\section*{Notes: does a stiffer alloy keep the dome?}

When silicon from a thin cap alloys into a germanium dome, the misfit falls and the island can return to the pyramid field. With $x$ the Ge fraction, the constant-stiffness result is
\begin{equation}
V_t=V_1x^{-6},\qquad x<x_0=\left(\frac{V_1}{V_G}\right)^{1/5},
\end{equation}
where $V_t$ is the volume above which the dome has the lower energy, $V_1$ is its value for pure Ge, and $V_G>V_1$ is the fixed Ge volume in the island. I want to know what happens when the stiffness follows the composition.

\subsection*{Where constant stiffness enters}

My premises are a semi-infinite Si(001) substrate, an island of uniform composition, two self-similar shapes (P for pyramid, D for dome), misfit linear in $x$, and surface terms independent of $x$. I keep the elastic relaxation to second order in the facet slope.

A coherent island of height profile $h$ carries the in-plane stress $\sigma=M\varepsilon$, with $\varepsilon$ the misfit strain and
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\end{equation}
If the substrate surface moves by $\mathbf u$, the film energy changes by $\int\sigma h\,\nabla\!\cdot\mathbf u\,dA=-\int\mathbf f\cdot\mathbf u\,dA$, with $\mathbf f=\sigma\nabla h$. Adding the substrate's elastic energy and minimising over $\mathbf u$ gives
\begin{equation}
E_{\rm rel}=-\frac12\iint f_i(\mathbf r)\,G_{ij}(\mathbf r-\mathbf r')\,f_j(\mathbf r')\,dA\,dA' .
\end{equation}
The surface Green's function $G_{ij}$ belongs to the silicon substrate, so alloying the island leaves it unchanged. It scales as inverse distance. For a self-similar shape of size $L$ the slopes are fixed and the double integral scales as $L^4/L=L^3$. Hence $E_{\rm rel}=-S_s\sigma^2V$, where $S_s$ depends on the shape $s$ and the substrate.

The unrelaxed strain energy and the mixing free energy are equal for both shapes at the same $V$ and $x$, so they cancel:
\begin{equation}
E_D-E_P=\Delta\Gamma\,V^{2/3}-\Delta S\,\sigma^2V,\qquad \Delta\Gamma,\ \Delta S>0 .
\end{equation}
Here $\Delta\Gamma$ is the dome's surface-energy coefficient minus the pyramid's, and $\Delta S=S_D-S_P$. The dome wins above $V_t=(\Delta\Gamma/\Delta S\,\sigma^2)^3$, which varies as $\sigma^{-6}$. The law $x^{-6}$ therefore needs $\sigma\propto x$, and this is where constant $M$ enters.

\subsection*{First correction}

I now let $M$ interpolate linearly between the elements:
\begin{equation}
\frac{M(x)}{M_{\rm Ge}}=1+m(1-x),\qquad m=\frac{M_{\rm Si}}{M_{\rm Ge}}-1 .
\end{equation}
Then $\sigma\propto x[1+m(1-x)]$. With equal atomic volumes the island volume is $V_G/x$, and setting it equal to $V_t$ gives
\begin{equation}
x^5\,[1+m(1-x)]^6=\frac{V_1}{V_G}=x_0^5 .
\end{equation}
The derivative of the left side has the sign of $5+5m-11mx$. For $0\le m<5/6$ this is positive throughout $0<x<1$, so there is one crossing. Writing $x=x_0(1+\delta)$ and keeping first order in $m$ gives $5\delta+6m(1-x_0)=0$, or
\begin{equation}
x_c\simeq x_0\left[1-\frac65\,m(1-x_0)\right].
\end{equation}

The silicon demand gives a simpler form. The Si volume per Ge volume at the transition is $s=1/x_c-1$, and $s_0=1/x_0-1$ is its constant-stiffness value. To the same order,
\begin{equation}
s\simeq s_0\left(1+\frac65\,m\right).
\end{equation}
At this order the fractional increase does not depend on the size of the dome.

\subsection*{Size for a capped Ge dome}

The compiled elastic constants (Råsander 2015 for Ge, Oses 2018 for Si) give $M_{\rm Ge}=$ 141 GPa and $M_{\rm Si}=$ 180 GPa, so $m=$ 0.276. The first-order increase in silicon demand is 33.1\,\%.

For a model dome I take an assumed $V_1=$ 10000 nm$^3$ and a Ge volume $V_G=$ 30000 nm$^3$. The island density is set to $n=$ 5 × 10⁹ cm$^{-2}$, and the whole cap is taken to dissolve evenly into the islands. The cap thickness needed is then $t=nV_Gs$.

\begin{center}
\begin{tabular}{lccc}
 & $x_c$ & $s$ & $t$ (nm)\\ \hline
constant $M$ & 0.803 & 0.246 & 0.369\\
first order in $m$ & 0.750 & 0.327 & 0.491\\
full root & 0.738 & 0.354 & 0.531
\end{tabular}
\end{center}

In the first-order row $x_c$ and $s$ are expanded separately, so that $s$ is not exactly $1/x_c-1$. The full root raises the silicon demand by 44.2\,\%, of which the first-order term supplies 74.9\,\%.

The correction has a definite direction. Silicon dilutes the misfit but stiffens the island, and the added stress favours the dome. In this model, a cap between 0.369 nm and 0.531 nm thick would give a pyramid under constant stiffness, yet the dome keeps the lower energy once $M$ follows the composition.

How does this range of cap thickness change with the size of the dome? The figure shows the thickness $t$ needed to reach the transition against the Ge volume $V_G$, with $V_1=$ 10000 nm$^3$, $n=$ 5 × 10⁹ cm$^{-2}$ and $m=$ 0.276 held fixed. The gap between the constant-$M$ curve and the full root widens as the dome grows, and the first-order curve lies between them, closer to the full root.

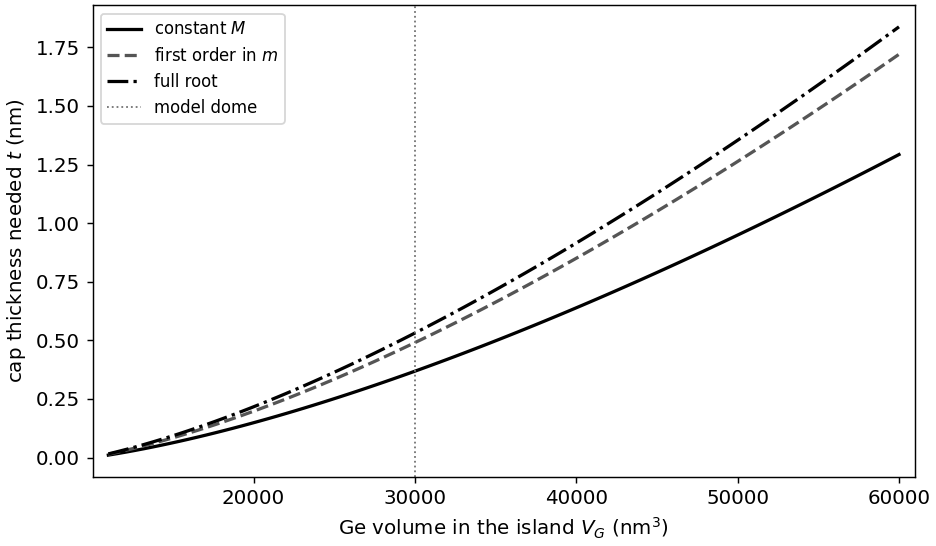

